# Appendix: Cabrera–Vermilyea pinning of steps by impurities

**Conventions.** A step of height $h$ separates an upper from a lower terrace and advances toward the lower one. Its free energy per length $\beta$ is isotropic, and $\gamma=\beta/h$ is the corresponding energy per area of step riser. One growth unit has volume $\Omega$ and covers the area $s=\Omega/h$, so that $s\beta=\Omega\gamma$. The curvature $\kappa$ is positive where the upper terrace bulges outward. A unit that passes from the adatom phase into a straight step lowers the free energy by $\Delta\mu>0$, and the driving force is written as

$$\sigma=\frac{\Delta\mu}{k_BT}.$$

For an ideal adatom gas of density $c$ this means $\sigma=\ln(c/c_{eq})$, which equals $c/c_{eq}-1$ to first order in that difference. The driving force is taken as uniform along the step and constant while the step crosses a row of impurities.

## Problem 1. Critical radius and speed of a curved step

Find the radius at which a circular island neither grows nor shrinks. Then find the normal speed of a curved step whose response to the thermodynamic force is linear.

**Solution.** An island of radius $r$ and height $h$ contains $\pi r^2/s$ units. Its free energy of formation is

$$G(r)=2\pi r\beta-\frac{\pi r^2}{s}\Delta\mu .$$

The condition $dG/dr=0$ gives

$$r_c=\frac{s\beta}{\Delta\mu}=\frac{\Omega\gamma}{k_BT\,\sigma}.$$

For a step of any shape, let each element $dl$ move forward by a small distance $\delta n$. The upper terrace gains the area $\int\delta n\,dl$, and the step length changes by $\int\kappa\,\delta n\,dl$. Hence

$$\delta G=-\int\left(\frac{\Delta\mu}{s}-\beta\kappa\right)\delta n\,dl .$$

The force per attached unit is therefore $\Delta\mu-s\beta\kappa$. Linear response with a constant mobility $M$ (speed per energy) gives

$$v_n=M(\Delta\mu-s\beta\kappa)=v_\infty(1-r_c\kappa),\qquad v_\infty=Mk_BT\,\sigma .$$

Here $v_\infty$ is the speed of a straight step without impurities. The speed vanishes at $\kappa=1/r_c$, in agreement with the stationary island.

## Problem 2. The step between two impurities

Point-like, immobile impurities form a square array of spacing $b$. A step parallel to a row touches all impurities of that row and is held there. Describe the bowed step by circular arcs and find the largest curvature it must take before it comes free.

**Solution.** Let $\theta$ be the angle between the arc and the row at an impurity. The chord $b$ fixes the radius, and the arc length $L$ and the area $A$ between arc and chord follow:

$$R=\frac{b}{2\sin\theta},\qquad L=2R\theta,\qquad A=R^2(\theta-\sin\theta\cos\theta).$$

As $\theta$ grows from $0$ to $\pi/2$, the curvature $1/R=2\sin\theta/b$ rises from $0$ to $2/b$. At $\theta=\pi/2$ each arc is a half circle. The two arcs that share an impurity then leave it along the same line, perpendicular to the row. They merge there, and the step is released. The largest curvature before release is thus

$$\kappa_{max}=\frac{2}{b}.$$

## Problem 3. The pinning threshold

Determine when the bowing step reaches the half circle. Thermally activated passage over a free-energy barrier is excluded.

**Solution.** Relative to the straight step, the free energy of one gap is, up to a constant,

$$G(\theta)=\beta L-\frac{\Delta\mu}{s}A=\beta\left(L-\frac{A}{r_c}\right).$$

Differentiation of the expressions in Problem 2 gives

$$\frac{dL}{d\theta}=\frac{b(\sin\theta-\theta\cos\theta)}{\sin^2\theta},\qquad \frac{dA}{d\theta}=R\,\frac{dL}{d\theta},$$

and therefore

$$\frac{dG}{d\theta}=\beta\left(1-\frac{R}{r_c}\right)\frac{dL}{d\theta}.$$

The function $\sin\theta-\theta\cos\theta$ vanishes at $\theta=0$ and has the derivative $\theta\sin\theta>0$. So $dL/d\theta>0$ for $0<\theta\le\pi/2$, and the sign of $dG/d\theta$ is that of $r_c-R$. Three cases follow.

- **$b>2r_c$.** Since $R\ge b/2>r_c$, the free energy falls all the way to the half circle. The step passes.
- **$b<2r_c$.** The free energy falls until $R=r_c$, that is, until $\sin\theta^*=b/(2r_c)$, and rises beyond. The step rests in this minimum.
- **$b=2r_c$.** The force vanishes at the half circle itself. Problem 5 shows that the time to reach it is infinite.

Growth past the row thus requires $b>2r_c$. With $r_c$ from Problem 1 this reads

$$\sigma>\sigma_c=\frac{2\Omega\gamma}{k_BT\,b}.$$

## Problem 4. The mean speed

Build an expression for the mean speed above threshold from the fastest and the slowest speed of the step.

**Solution.** Between $\kappa=0$ and $\kappa=2/b$ the speed law of Problem 1 has the extremes

$$v_{max}=v_\infty,\qquad v_{min}=v_\infty\left(1-\frac{2r_c}{b}\right).$$

A mean speed must vanish at $b=2r_c$. The arithmetic mean of the extremes equals $v_\infty/2$ there and fails this demand. The geometric mean meets it. Adopted as a closure, it gives the Cabrera–Vermilyea law

$$v=\sqrt{v_{max}v_{min}}=v_\infty\sqrt{1-\frac{2r_c}{b}}\qquad(b>2r_c),$$

with $v=0$ for $b\le2r_c$. Since $2r_c/b=\sigma_c/\sigma$ and $v_\infty=Mk_BT\sigma$, the same law reads

$$v=Mk_BT\sqrt{\sigma(\sigma-\sigma_c)}\qquad(\sigma>\sigma_c).$$

For $\sigma\gg\sigma_c$ it approaches the straight line $Mk_BT(\sigma-\sigma_c/2)$. The impurities then shift the clean-surface law by half the threshold.

## Problem 5. The closure against an explicit transit time

Compare the geometric mean with a two-stage model of the passage from one row to the next. In the first stage the step keeps the shape of a circular arc, and its apex obeys the speed law of Problem 1 until release. In the second stage the step covers the rest of the distance $b$ at speed $v_\infty$.

**Solution.** The apex of the arc lies at $y=R(1-\cos\theta)=(b/2)\tan(\theta/2)$ ahead of the row. With $u=2y/b=\tan(\theta/2)$ the curvature is

$$\kappa=\frac{2\sin\theta}{b}=\frac{2}{b}\,\frac{2u}{1+u^2}.$$

Release occurs at $u=1$, where $y=b/2$. With $x=2r_c/b$ the first stage lasts $t_1=(b/2v_\infty)J(x)$, where

$$J(x)=\int_0^1\frac{du}{1-\dfrac{2xu}{1+u^2}}=1+\int_0^1\frac{2xu\,du}{u^2-2xu+1}.$$

Writing $2xu=x(2u-2x)+2x^2$ splits the last integral into a logarithm and an arctangent:

$$J(x)=1+x\ln[2(1-x)]+\frac{x^2}{\sqrt{1-x^2}}\left(\frac{\pi}{2}+\arcsin x\right).$$

The second stage lasts $t_2=b/(2v_\infty)$. The mean speed of the transit model is therefore

$$\frac{v_{tr}}{v_\infty}=\frac{b}{v_\infty(t_1+t_2)}=\frac{2}{1+J(x)}.$$

| $x=2r_c/b$ | geometric mean $v/v_\infty$ | transit model $v_{tr}/v_\infty$ |
|---|---|---|
| 0.20 | 0.894 | 0.923 |
| 0.50 | 0.707 | 0.768 |
| 0.80 | 0.447 | 0.509 |
| 0.95 | 0.224 | 0.251 |

At each listed $x$ the geometric mean is the lower of the two. As $x\to1$, the last term of $J$ dominates and $J\to\pi/\sqrt{2(1-x)}$. The transit time diverges, which settles the case $b=2r_c$ of Problem 3, and

$$\frac{v_{tr}}{v_\infty}\to\frac{2\sqrt2}{\pi}\sqrt{1-x}.$$

The transit model thus has the same square-root onset as the geometric mean. Its prefactor $2\sqrt2/\pi$ is below 1, so close enough to the threshold the order of the two speeds is reversed. The harmonic mean of the extremes, $2(1-x)/(2-x)$, vanishes linearly and does not share this onset.

## Problem 6. A (001) surface with residual oxide particles

GaAs(001) with residual oxide particles after incomplete desorption is represented by a model zinc-blende surface. The particles are treated as a square array of immobile points that every step of the train meets. Their density is 4 × 10¹⁰ cm⁻², and the temperature is 850 K. The model has an assumed cubic cell edge $a$ = 0.56 nm and an assumed step free energy $\beta$ = 0.1 eV/nm. On the clean surface the flux sustains an assumed driving force $\sigma_0$ = 0.01.

Find the threshold, the speed of the steps if $\sigma$ stayed at $\sigma_0$, and the driving force in the steady state under the same flux. Terrace width and mobility are fixed, and neither desorption nor island nucleation occurs.

**Solution.**

*Geometry.* The cubic cell holds four growth units in two bilayers. Hence $\Omega=a^3/4$ = 0.0439 nm³ and $h=a/2$ = 0.280 nm. The riser energy is $\gamma=\beta/h$ = 0.357 eV/nm². The particle density $n$ gives the spacing $b=n^{-1/2}$ = 50 nm.

*Threshold.* The condition of Problem 3 yields

$$\sigma_c=\frac{2\Omega\gamma}{k_BT\,b},$$

with the value $\sigma_c$ = 0.00856.

*Speed at the clean-surface driving force.* At $\sigma_0$ the critical diameter is $2r_c$ = 42.8 nm. This is smaller than $b$, so the steps pass. By the law of Problem 4 they move at the fraction

$$\frac{v}{v_\infty}=\sqrt{1-\frac{\sigma_c}{\sigma_0}}$$

of their clean speed, which is 0.379. At the same $\sigma_0$ they would stop once the particle density reached $1/(2r_c)^2$ = 5.46 × 10¹⁰ cm⁻².

*Steady state under fixed flux.* Without desorption or nucleation, the steps must take up every deposited unit. Flux and terrace width then fix the mean step speed at its clean value $Mk_BT\sigma_0$. Slower steps leave adatoms on the terraces, and $\sigma$ rises until

$$\sqrt{\sigma(\sigma-\sigma_c)}=\sigma_0 .$$

Squaring gives $\sigma^2-\sigma_c\sigma-\sigma_0^2=0$, whose positive root is

$$\sigma=\frac{\sigma_c+\sqrt{\sigma_c^2+4\sigma_0^2}}{2}.$$

For the model surface $\sigma$ = 0.0152, which is 1.52 times the clean-surface value. The root exceeds $\sigma_c$ for every $\sigma_0>0$. Under the stated premises a maintained flux therefore drives the steps through the particle array at any spacing $b$, at the price of a higher adatom supersaturation. At fixed $\sigma$, by contrast, the steps stop as soon as $b\le2r_c$.

The steady-state driving force stays above the threshold $\sigma_c$ at every spacing shown and falls toward $\sigma_0$ as the particles move apart. Both are plotted against $b$ for the model surface, with $T$ = 850 K, $a$ = 0.56 nm, $\beta$ = 0.1 eV/nm and $\sigma_0$ = 0.01 held fixed. The threshold crosses $\sigma_0$ at $b$ = 42.8 nm; at smaller spacings steps kept at $\sigma_0$ would stand still, whereas the maintained flux raises $\sigma$ enough to keep them moving.

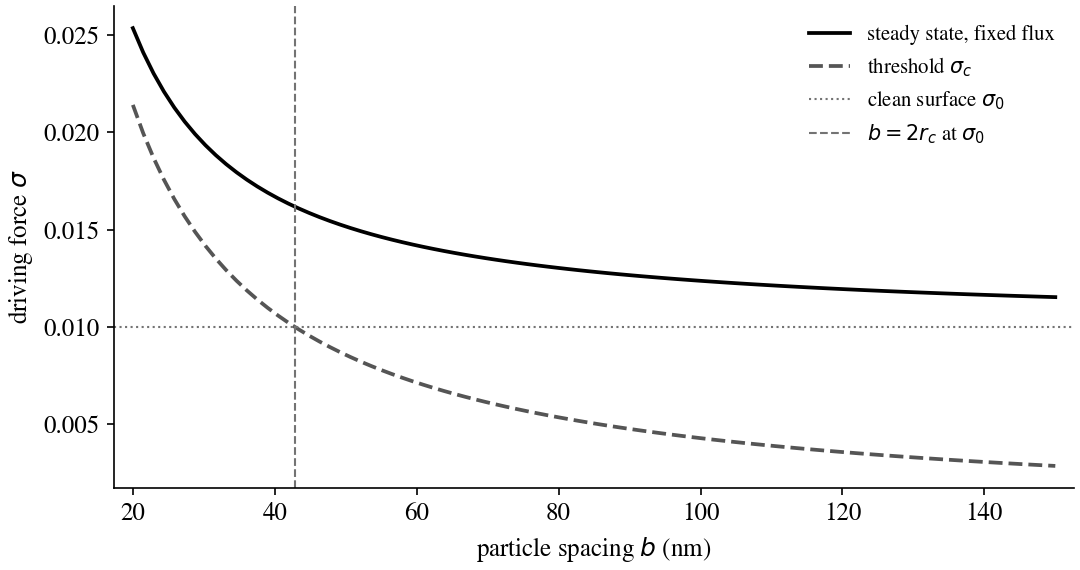

